\section{The sharp front in the saturating exposure of a via}

A cylindrical via of depth $L$ and diameter $d$ receives a TiN barrier by atomic layer deposition. In the TiCl$_4$ half-cycle, walls and floor each take up $K$ molecules per unit area at saturation. With $a=L/d$, a sharp saturation front gives the required exposure
\begin{equation}
Pt=K\sqrt{2\pi mkT}\;G(a),\qquad G(a)=1+\frac{19}{4}a+\frac32a^2 ,
\label{eq:sharp}
\end{equation}
where $P$ is the TiCl$_4$ partial pressure at the mouth, $t$ the pulse length, $m$ the molecular mass and $T$ the temperature. This section replaces the sharp front by first-order filling of the sites and derives the first correction to $G$.

\subsection{Premises and conventions}

Depth $z$ runs from the mouth, $z=0$, to the floor, $z=L$. The gas moves in free-molecular flow, and the walls re-emit diffusely. Capture is irreversible, by-products occupy no sites, and the surface is empty at the start. The diameter stays constant during the pulse, and the gas stored in the bore is left out of the particle balance.

Let $\varphi(z,t)$ be the flux of molecules onto the wall and $J(z,t)$ the net downward flux through the cross section, both per unit area. Knudsen diffusion has the coefficient $\bar v d/3$, with $\bar v$ the mean speed, and a gas of number density $n$ has $\varphi=n\bar v/4$. Hence
\begin{equation}
J=-\frac{\bar v d}{3}\frac{\partial n}{\partial z}
=-\frac{4d}{3}\frac{\partial\varphi}{\partial z}.
\label{eq:knudsen}
\end{equation}
The transport model uses this law along the whole bore. At the mouth, at a front and at the floor, it equates the upward flux with the local $\varphi$. The flux entering the mouth is
\begin{equation}
\varphi_{\rm in}=\frac{P}{\sqrt{2\pi mkT}},
\qquad \varphi_{\rm in}-\varphi(0,t)=J(0,t).
\label{eq:mouth}
\end{equation}

\subsection{Where the sharp front enters}

A sharp front at depth $l$ means that the wall above $l$ is full, the surface below is empty, and each molecule that crosses $l$ is captured at the front. This supplies two statements.

First, no molecule returns from the front, so $\varphi(l,t)=0$. The full wall above it captures nothing, so $J$ does not depend on $z$ there. Equation~(\ref{eq:knudsen}) gives $\varphi(0,t)=3lJ/(4d)$, and with Eq.~(\ref{eq:mouth})
\begin{equation}
J=\frac{\varphi_{\rm in}}{1+3l/(4d)} .
\end{equation}
In the time $dt$ the front advances by $dl$ and fills a ring of area $\pi d\,dl$. The balance $J(\pi d^2/4)\,dt=K\pi d\,dl$ becomes
\begin{equation}
\varphi_{\rm in}\,dt=K\left(4+\frac{3l}{d}\right)\frac{dl}{d}.
\end{equation}
Integration from $0$ to $L$ gives $K(4a+\tfrac32a^2)$ for the wall.

Second, the floor fills with $K$ arrivals per unit area, because none of them is returned. Each arrival requires $1+\tfrac34a$ molecules at the mouth, so the floor adds $K(1+\tfrac34a)$. The sum is $KG(a)$, which is Eq.~(\ref{eq:sharp}).

The second statement is the one that the correction will change. It counts one arrival for each site of the deepest surface.

\subsection{First-order filling}

Now let a molecule that strikes a surface of coverage $\theta$ be captured with probability $s(1-\theta)$, where $0<s\le1$ is the sticking probability on an empty surface. The choice $s=1$ retains unit sticking on empty sites and removes the sharp front alone. On the wall,
\begin{equation}
K\frac{\partial\theta}{\partial t}=s(1-\theta)\varphi,
\qquad
\frac{\partial J}{\partial z}=-\frac4d\,K\frac{\partial\theta}{\partial t},
\label{eq:wall}
\end{equation}
since the bore has the perimeter $\pi d$ and a circular cross section. On the floor, with coverage $\theta_f$ and downward flux $\eta$,
\begin{equation}
K\frac{d\theta_f}{dt}=s(1-\theta_f)\eta=J(L,t),
\qquad
\varphi(L,t)=\eta-J(L,t).
\label{eq:floor}
\end{equation}

These equations can be integrated over time before the coverage profile is known. Define the accumulated quantities
\begin{equation}
\Phi(z)=\int_0^t\varphi\,dt',\quad
Q(z)=\int_0^tJ\,dt',\quad
H=\int_0^t\eta\,dt',\quad
\Phi_{\rm in}=\int_0^t\varphi_{\rm in}\,dt'.
\end{equation}
The rate equations give
\begin{equation}
1-\theta=e^{-s\Phi/K},\qquad 1-\theta_f=e^{-sH/K},
\label{eq:cover}
\end{equation}
and the balances give
\begin{equation}
Q(z)=K\theta_f+K\frac4d\int_z^L\theta(z')\,dz',
\qquad \Phi(L)=H-K\theta_f .
\label{eq:Q}
\end{equation}

The time integrals of Eqs.~(\ref{eq:knudsen}) and (\ref{eq:mouth}) yield
\begin{equation}
\Phi_{\rm in}=\Phi(L)+Q(0)+\frac{3}{4d}\int_0^LQ(z)\,dz .
\end{equation}
Exchanging the order of the double integral gives
\begin{equation}
\int_0^LQ\,dz=K\theta_fL+K\frac4d\int_0^Lz\,\theta(z)\,dz ,
\end{equation}
and therefore
\begin{equation}
\Phi_{\rm in}=H+\frac34aK\theta_f
+K\frac4d\int_0^L\theta(z)\left(1+\frac{3z}{4d}\right)dz .
\label{eq:cost}
\end{equation}
A molecule captured at depth $z$ has the same weight, $1+3z/(4d)$, whenever it is captured. Full coverage together with $H=K$ returns $\Phi_{\rm in}=KG(a)$.

\subsection{The first correction}

First-order filling reaches full coverage only as $H\to\infty$, so the end of the pulse needs a target. Let it be a floor coverage $1-\varepsilon$, with $0<\varepsilon<1$. Equation~(\ref{eq:cover}) then requires
\begin{equation}
\frac HK=X,\qquad X=\frac1s\ln\frac1\varepsilon .
\label{eq:X}
\end{equation}
Write $N=\Phi_{\rm in}/K$ for the required number of incident molecules per site and $x=z/d$. Inserting $\theta=1-(1-\theta)$ in Eq.~(\ref{eq:cost}) gives
\begin{equation}
N=G(a)+(X-1)-D,
\label{eq:N}
\end{equation}
\begin{equation}
D=\frac34a\varepsilon+4\int_0^a(1-\theta)\left(1+\frac{3x}{4}\right)dx .
\label{eq:D}
\end{equation}
The term $X-1$ replaces the single arrival per floor site by the $X$ arrivals that first-order filling needs. The term $D$ credits the molecules that the sites still empty have not taken.

To show that $X-1$ is the leading correction for small $\varepsilon$, $D$ must be bounded. By Eq.~(\ref{eq:Q}), $Q\ge0$, so $\Phi$ does not increase with depth. The empty fraction on the wall is therefore largest at its foot, where Eqs.~(\ref{eq:cover}) and (\ref{eq:Q}) give
\begin{equation}
\varepsilon_w=e^{-s\Phi(L)/K}=\varepsilon\,e^{s(1-\varepsilon)} .
\end{equation}
This is below 1, because $\ln(1/\varepsilon)>1-\varepsilon\ge s(1-\varepsilon)$.

Let $y=(L-z)/d$ be the scaled height above the floor and $u=s\Phi/K$. The time integrals of Eqs.~(\ref{eq:knudsen}) and (\ref{eq:wall}) become
\begin{equation}
\frac{d^2u}{dy^2}=3s\left(1-e^{-u}\right),\qquad
\left.\frac{du}{dy}\right|_{0}=\frac34s(1-\varepsilon).
\label{eq:ode}
\end{equation}
The right side of the differential equation is at least $3s(1-\varepsilon_w)$, and the slope at the floor is positive. Two integrations give
\begin{equation}
1-\theta=e^{-u}\le\varepsilon_w
\exp\left[-\frac32s(1-\varepsilon_w)y^2\right].
\end{equation}
In Eq.~(\ref{eq:D}) the weight is at most $1+\tfrac34a$. Extending the Gaussian integral to infinity then yields
\begin{equation}
0<D\le D_{\max}=\frac34a\varepsilon+
2\left(1+\frac34a\right)\varepsilon_w
\sqrt{\frac{2\pi}{3s(1-\varepsilon_w)}} .
\label{eq:bound}
\end{equation}
At fixed $a$ and $s$, $D_{\max}\to0$ as $\varepsilon\to0$, while $X$ grows. The exposure with its first correction is thus
\begin{equation}
\boxed{\;Pt\simeq K\sqrt{2\pi mkT}\left[1+\frac{19}{4}a+\frac32a^2
+\left(\frac1s\ln\frac1\varepsilon-1\right)\right],\;}
\label{eq:result}
\end{equation}
and the bracket exceeds the solution of the model by at most $D_{\max}$. For a flat surface, $a=0$, Eq.~(\ref{eq:D}) gives $D=0$ and the bracket reduces to $X$, in agreement with Eq.~(\ref{eq:cover}).

The correction does not contain $a$. Its share of the sharp-front exposure, $(X-1)/G(a)$, therefore falls as the via becomes deeper at fixed diameter.

\subsection{Direct integration as a check}

Equation~(\ref{eq:ode}) has a first integral. Multiplication by $2\,du/dy$ and integration from the floor give
\begin{equation}
p^2\equiv\left(\frac{du}{dy}\right)^2
=p_L^2+6s\left[u+e^{-u}-u_L-e^{-u_L}\right],
\label{eq:first}
\end{equation}
with $p_L=\tfrac34s(1-\varepsilon)$ and $u_L=s(X-1+\varepsilon)$. The value $u_0$ at the mouth follows from the depth of the via,
\begin{equation}
a=\int_{u_L}^{u_0}\frac{du}{p(u)} .
\end{equation}
With $p_0=p(u_0)$, the mouth condition then gives
\begin{equation}
N=\frac1s\left(u_0+\frac43p_0\right).
\label{eq:direct}
\end{equation}
This route solves for the full coverage profile and uses neither the expansion nor the bound.

\subsection{The TiN barrier at aspect ratio 15}

For $a=15$ the sharp front gives $G=410$. Let the target be $\varepsilon=0.01$. The sticking probability of TiCl$_4$ is an assumed parameter of the model, with a reference value $s=0.1$ and two further assumed values, 1 and 0.01. The table compares the first correction with the direct integration.

\begin{center}
\begin{tabular}{ccccc}
\hline
$s$ & $X-1$ & $D_{\max}$ & $N-G$, Eq.~(\ref{eq:direct}) & $(N-G)/G$\\
\hline
1 & 3.61 & 1.08 & 2.81 & 0.685\%\\
0.1 & 45.1 & 1.36 & 43.9 & 10.7\%\\
0.01 & 460 & 3.71 & 457 & 112\%\\
\hline
\end{tabular}
\end{center}

In each row the direct result lies between $X-1-D_{\max}$ and $X-1$, as Eqs.~(\ref{eq:N}) and (\ref{eq:bound}) require. At the reference value, the first correction is 11.0\% of the sharp-front exposure. For the smallest sticking probability in the table, the correction is larger than the sharp-front exposure itself. The leading correction equals that exposure when $X-1=G$, or
\begin{equation}
s_*=\frac{\ln(1/\varepsilon)}{1+G(a)},
\end{equation}
which is 0.0112 for this via and target.

The sticking probability $s$ is varied in the figure at fixed $a=15$ and $\varepsilon=0.01$, which compares the first correction $X-1$ with the directly integrated excess $N-G$ and the sharp-front value $G$. The two corrections nearly coincide at small $s$ and separate visibly towards unit sticking, where the direct result is lower. To the left of $s_*$ the first correction exceeds the sharp-front term, and to the right it is smaller.

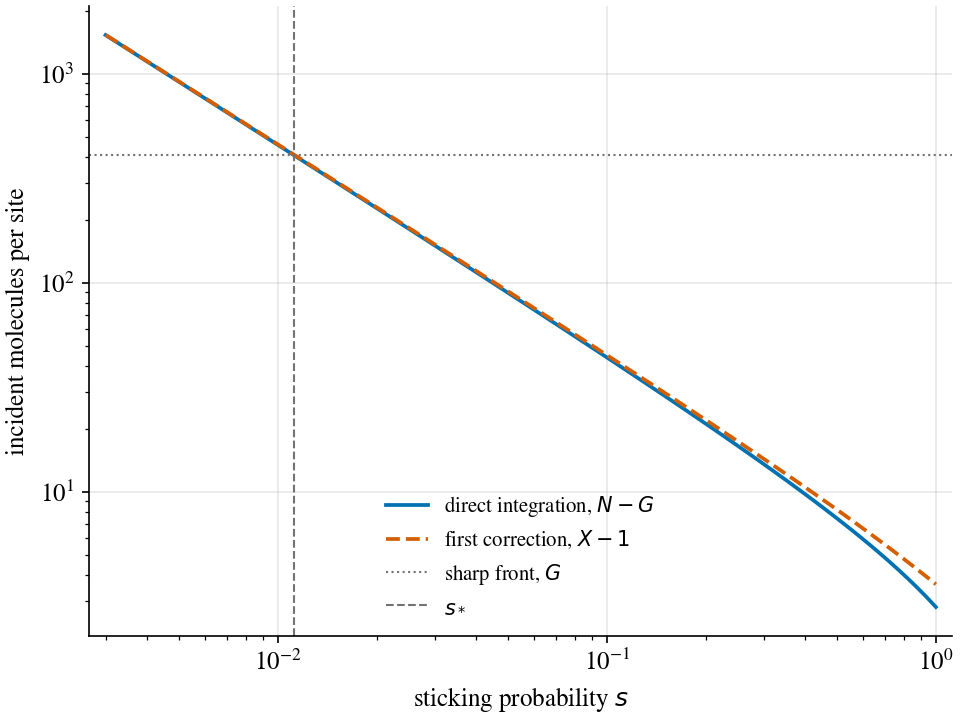

The pressure scale requires the temperature and the saturation uptake. Take $T=700$~K, a molecular mass of 189.7~amu and an assumed uptake $K=2$~nm$^{-2}$. The sharp front then gives an exposure of 0.113~Pa\,s. The first correction at the reference sticking probability adds 0.0125~Pa\,s. At a partial pressure of 5~Pa, the pulse lengthens from 22.7~ms to 25.2~ms. These exposures and times are results of the model with the assumed $s$ and $K$.

The target affects the correction through its logarithm. Reducing $\varepsilon$ by a factor of ten raises $X$ by $(\ln10)/s$, which is 23.0 incident molecules per site at the reference value. Doubling the aspect ratio leaves $X-1$ unchanged but raises $G$, so the share of the first correction falls to 3.02\%. The sharp front thus gives the part of the exposure that grows with aspect ratio, and first-order filling adds a part set by the sticking probability and the coverage demanded at the floor.